Dear Marta,

In incremental step pulse programming (ISPP) each electron that enters the charge-trap layer lowers the current that brings the next one. The number of injected electrons therefore spreads less than a Poisson count. Below I derive the general law for this spread, then solve a small model with whole electrons, and compare the two for a 3D cell in which one electron shifts the threshold by 3~mV.

\section*{Conventions}

The elementary charge is $q>0$, and $C_{pp}$ is the capacitance between control gate and storage layer. Every stored electron raises the threshold voltage $V_T$ by the same amount,
\begin{equation}
a=\frac{q}{C_{pp}} .
\label{eq:a}
\end{equation}
The magnitude of the injection current is $J$. It depends on gate voltage and threshold through their difference, and it falls when $V_T$ rises at fixed gate voltage. The strength of this feedback is
\begin{equation}
\gamma=\left|\frac{\partial\ln J}{\partial V_T}\right| .
\label{eq:gamma}
\end{equation}
Means and variances refer to many runs on identical cells, with no electron loss and no reading error. The programming has lasted long enough for the statistics of the distance between gate voltage and threshold to be stationary, from pulse to pulse in the case of a staircase.

\section*{The general law}

Let the gate voltage rise as a smooth ramp at rate $R$. In the stationary state the mean of $V_T$ rises at the same rate, so electrons enter at the mean rate $R/a$. Write $x$ for the deviation of $V_T$ from its mean. To first order in $x$ the injection rate is $(R/a)(1-\gamma x)$.

During a short time $dt$ the electron count has a variance equal to its mean, which is $(R/a)\,dt$ at lowest order. Each electron counts $a$ volts, so the variance added to $V_T$ is $aR\,dt$. With Gaussian white noise of this strength, where $W$ is a standard Wiener process, the deviation is an Ornstein--Uhlenbeck process:
\begin{equation}
dx=-\gamma R\,x\,dt+\sqrt{aR}\;dW .
\label{eq:ou}
\end{equation}
A disturbance decays as $e^{-\gamma Rt}$, and its square as $e^{-2\gamma Rt}$. The stationary variance sums all past noise with this weight:
\begin{equation}
\mathrm{Var}(x)=aR\int_0^\infty e^{-2\gamma Rt}\,dt=\frac{a}{2\gamma}=\frac{q}{2\gamma C_{pp}} .
\label{eq:stat}
\end{equation}

Now take two readings of the same cell, between which the mean threshold rises by $\Delta V$. A fraction $E=e^{-\gamma\Delta V}$ of the first deviation survives to the second reading. The noise added in between is independent of the first deviation and has variance $(a/2\gamma)(1-E^2)$. The difference of the readings therefore has the variance
\begin{equation}
\sigma^2_{\rm gen}=\frac{a}{2\gamma}\left[(1-E)^2+1-E^2\right]
=\frac{q}{\gamma C_{pp}}\left(1-e^{-\gamma\Delta V}\right).
\label{eq:gen}
\end{equation}

For $\gamma\Delta V\ll1$ this tends to $a\,\Delta V=q\,\Delta V/C_{pp}$. That is the Poisson value, because a Poisson count with mean $\Delta V/a$ has variance $\Delta V/a$, and each electron counts $a$ volts. For $\gamma\Delta V\gg1$ the variance saturates at $a/\gamma$, twice the stationary variance, since the two readings have then become independent. Between these limits $1-e^{-y}<y$ for every $y>0$, so Eq.~(\ref{eq:gen}) lies below the Poisson value for every positive shift.

Two simplifications entered: a rate linear in $x$, and noise of constant strength. The following model needs neither of them as an approximation.

\section*{A model with whole electrons}

Let the gate rise in steps of height $V_s=sa$, where $s$ is a positive integer, and let each level last for a time $T$. Describe the cell by one integer, the lead $m\ge0$. It is the number of electrons still missing before injection stops. Each gate step raises $m$ by $s$, and each injected electron lowers it by one.

As the injection law of the model, I assume a current proportional to the lead: electrons enter one at a time at the rate $\kappa m$. This is the same as having $m$ empty places, each of which fills independently at the rate $\kappa$. The smallest element of the model is thus a place with two states, empty or filled. It is still empty after one pulse with probability
\begin{equation}
r=e^{-\kappa T}.
\label{eq:r}
\end{equation}
If $m$ is read at the end of each pulse, the next value $m'$ is a binomial number, drawn from $m+s$ places with probability $r$ for each to remain empty.

The model needs a value of $\gamma$ before it can be compared with the general law. At fixed gate voltage $V_T$ rises by $a$ when $m$ falls by one, and $J$ is proportional to $m$, so the logarithmic slope is $1/(am)$. I evaluate it at the time average $\bar m$ of the mean lead. In the stationary state $s$ electrons enter per pulse on average, hence $\kappa T\bar m=s$. This gives
\begin{equation}
\gamma=\frac{1}{a\bar m}=\frac{\kappa T}{V_s},\qquad
\theta\equiv\gamma V_s=\kappa T,\qquad r=e^{-\theta}.
\label{eq:theta}
\end{equation}

\section*{Closed solution}

The mean and variance of the binomial number, averaged over the previous lead, obey
\begin{eqnarray}
\langle m'\rangle&=&r\left(\langle m\rangle+s\right),\nonumber\\
\mathrm{Var}(m')&=&r^2\,\mathrm{Var}(m)+r(1-r)\left(\langle m\rangle+s\right).
\label{eq:rec}
\end{eqnarray}
In the second line the first term is the inherited spread, and the second is the new spread made during the pulse. Stationarity requires $\langle m\rangle+s=s/(1-r)$, and then
\begin{equation}
\mathrm{Var}(m)=\frac{s\,r}{1-r^2}=\frac{s}{2\sinh\theta}.
\label{eq:varm}
\end{equation}

After $L$ further pulses the mean lead, given its starting value $m_0$, is $r^Lm_0$ plus a constant. The covariance of $m_0$ and $m_L$ is therefore $r^L\,\mathrm{Var}(m)$. The gate has risen by the same amount in every run, so the threshold shift varies as $a(m_0-m_L)$. Its mean is $\Delta V=LV_s$, and its variance is $2a^2\,\mathrm{Var}(m)\,(1-r^L)$:
\begin{equation}
\sigma^2_{\rm mod}=\frac{aV_s}{\sinh(\gamma V_s)}\left(1-e^{-\gamma\Delta V}\right).
\label{eq:mod}
\end{equation}

The dependence on $\Delta V$ is that of the general law. The ratio of the two variances does not contain $L$:
\begin{equation}
\frac{\sigma^2_{\rm mod}}{\sigma^2_{\rm gen}}=\frac{\theta}{\sinh\theta}\;\longrightarrow\;1
\qquad(\theta\to0).
\label{eq:ratio}
\end{equation}
The general law is thus the fine-step limit of the model. Since $\Delta V\ge V_s$, the condition $\gamma\Delta V\ll1$ also makes $\theta$ small, and the model then has the same Poisson limit.

The places also show why the count is sub-Poissonian. Over a given window each place fills with some probability $p_i$, independently of the others. The electron count has mean $\sum p_i$ and variance $\sum p_i(1-p_i)$, and the second sum is smaller as soon as one $p_i$ is positive. A place that has been filled cannot be filled again, and this is the feedback in its simplest form.

\section*{A case for pencil and paper}

Take $s=1$ and $r=1/2$: one new place per pulse, and an even chance for each empty place to fill. This is a choice for easy arithmetic, not your cell. The mean lead at the end of a pulse is 1, and its variance is $2/3$. The leads 0, 1, 2 and 3 have the probabilities 0.289, 0.464, 0.209 and 0.0359, so these four levels carry nearly the whole distribution.

The number of electrons injected in one pulse has mean 1 and variance $2/3$. For two pulses the mean is 2 and the variance is 1. For many pulses the mean grows without bound, while the variance tends to $4/3$. A Poisson count would have variances 1 and 2 in the first two cases.

The general law, used at the same $\theta=\ln2$ and expressed in electrons, gives 0.721 for one pulse and 1.08 for two. Both values exceed those of the model by the same factor, $\sinh\theta/\theta=$ 1.08, as Eq.~(\ref{eq:ratio}) requires.

\section*{Where the factor comes from}

The difference could stem from the whole electrons or from the staircase. Between two gate steps the rate $\kappa m$ gives
\begin{equation}
\frac{d\langle m\rangle}{dt}=-\kappa\langle m\rangle,\qquad
\frac{d\,\mathrm{Var}(m)}{dt}=-2\kappa\,\mathrm{Var}(m)+\kappa\langle m\rangle .
\label{eq:mom}
\end{equation}
A continuous lead with drift $-\kappa m$ and Gaussian white noise of strength $\kappa\langle m\rangle$ obeys the same two equations. For this injection law, whole electrons and continuous noise therefore give the same variance.

What differs is the time course of the current. Just after a gate step the mean lead is $s/(1-r)$, and it decays during the pulse. The new variance present at the end of the pulse is
\begin{equation}
\int_0^T\frac{\kappa s\,e^{-\kappa t}}{1-r}\,e^{-2\kappa(T-t)}\,dt=s\,r .
\label{eq:fresh}
\end{equation}
A steady current with the same number of electrons per pulse gives
\begin{equation}
\int_0^T\frac{s}{T}\,e^{-2\kappa(T-t)}\,dt=\frac{s\,(1-r^2)}{2\theta}.
\label{eq:steady}
\end{equation}
The ratio of the first to the second is $2\theta r/(1-r^2)=\theta/\sinh\theta$, the whole factor of Eq.~(\ref{eq:ratio}). The staircase injects most of its electrons early in the pulse, and the feedback has more time to correct their noise before the reading.

\section*{Numbers for the 3D cell}

I take gate steps of 300~mV and an assumed feedback $\gamma=$ 3~V$^{-1}$. With 3~mV per electron each step calls for $s=$ 100 electrons, and $\theta=$ 0.900. The time-averaged lead is 111 electrons. The stationary standard deviation of $V_T$ is 22.4~mV for the smooth ramp, and 20.9~mV at the end of a pulse in the model.

The table gives the standard deviation of the threshold shift after $L$ pulses, in mV. The columns are the Poisson value $\sqrt{a\Delta V}$, the general law of Eq.~(\ref{eq:gen}) and the model of Eq.~(\ref{eq:mod}).

\begin{center}
\begin{tabular}{rrrrr}
$L$ & $\Delta V$ (mV) & Poisson & general & model\\
\hline
1 & 300 & 30.0 & 24.4 & 22.8\\
3 & 900 & 52.0 & 30.5 & 28.6\\
10 & 3000 & 94.9 & 31.6 & 29.6
\end{tabular}
\end{center}

After ten pulses the model's spread is less than a third of the Poisson value. In every row the model's standard deviation is 0.936 times that of the general law. If the gate rose by one electron's worth at a time, $V_s=a$, at the same $\gamma$, the two variances would differ by 13.5 parts per million.

The Poisson spread keeps growing with the mean shift $\Delta V$, while the general law and the model level off, with the model's points slightly below the general curve. Plotted is the standard deviation of the threshold shift for $a=$ 3~mV and $\gamma=$ 3~V$^{-1}$, with the model read after each gate step of 300~mV.

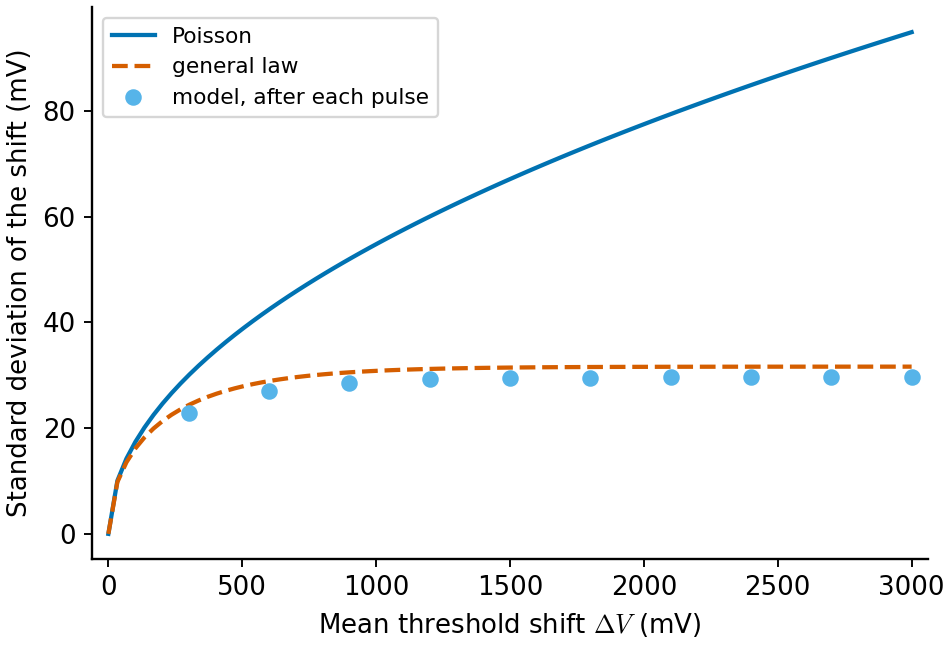

\section*{Which cells enter the average}

The variances above belong to the difference of two readings, taken over all cells. Suppose that you instead sort the cells by their first reading and compute the variance of the shift within each group. The spread of the first reading then drops out. By the law of total variance, the within-group variance averaged over the groups is $a^2\,\mathrm{Var}(m)\,(1-r^{2L})$. Its ratio to Eq.~(\ref{eq:mod}) is
\begin{equation}
\frac{1-r^{2L}}{2(1-r^L)}=\frac{1+e^{-\gamma\Delta V}}{2}.
\label{eq:sort}
\end{equation}
The general law has the same ratio, because the noise added between two readings has variance $(a/2\gamma)(1-E^2)$. For small $\gamma\Delta V$ the sorting changes nothing, and for large $\gamma\Delta V$ it halves the variance. The way the cells are grouped therefore has to be fixed before data are compared with either formula.

\section*{Reading the parameters from two spreads}

Within the model, the unsorted variances $\sigma_1^2$ and $\sigma_2^2$ after one and two pulses determine both parameters. Equation~(\ref{eq:mod}) gives $\sigma_2^2/\sigma_1^2=1+e^{-\theta}$, and for one pulse $\sigma_1^2=2aV_s/(e^\theta+1)$. Solving for the feedback and the shift per electron yields
\begin{equation}
\gamma=-\frac{1}{V_s}\ln\left(\frac{\sigma_2^2}{\sigma_1^2}-1\right),\qquad
a=\frac{\sigma_1^2}{2V_s}\left(e^{\gamma V_s}+1\right).
\label{eq:inv}
\end{equation}
The ratio $\sigma_2^2/\sigma_1^2$ has to lie between 1 and 2. A ratio of 2 is the Poisson case without feedback, and a ratio near 1 means that one pulse erases nearly all memory of the starting deviation.

As an exercise, take the made-up readings $\sigma_1=$ 23~mV and $\sigma_2=$ 27~mV with the same gate steps of 300~mV. Equation~(\ref{eq:inv}) returns $\gamma=$ 3.24~V$^{-1}$ and $a=$ 3.21~mV. Assuming Poisson statistics for the first pulse would instead give $a=\sigma_1^2/V_s=$ 1.76~mV. That estimate is too small by the factor $2/(e^\theta+1)$, because it attributes the narrowing by feedback to a smaller shift per electron.

Yours,

Henrik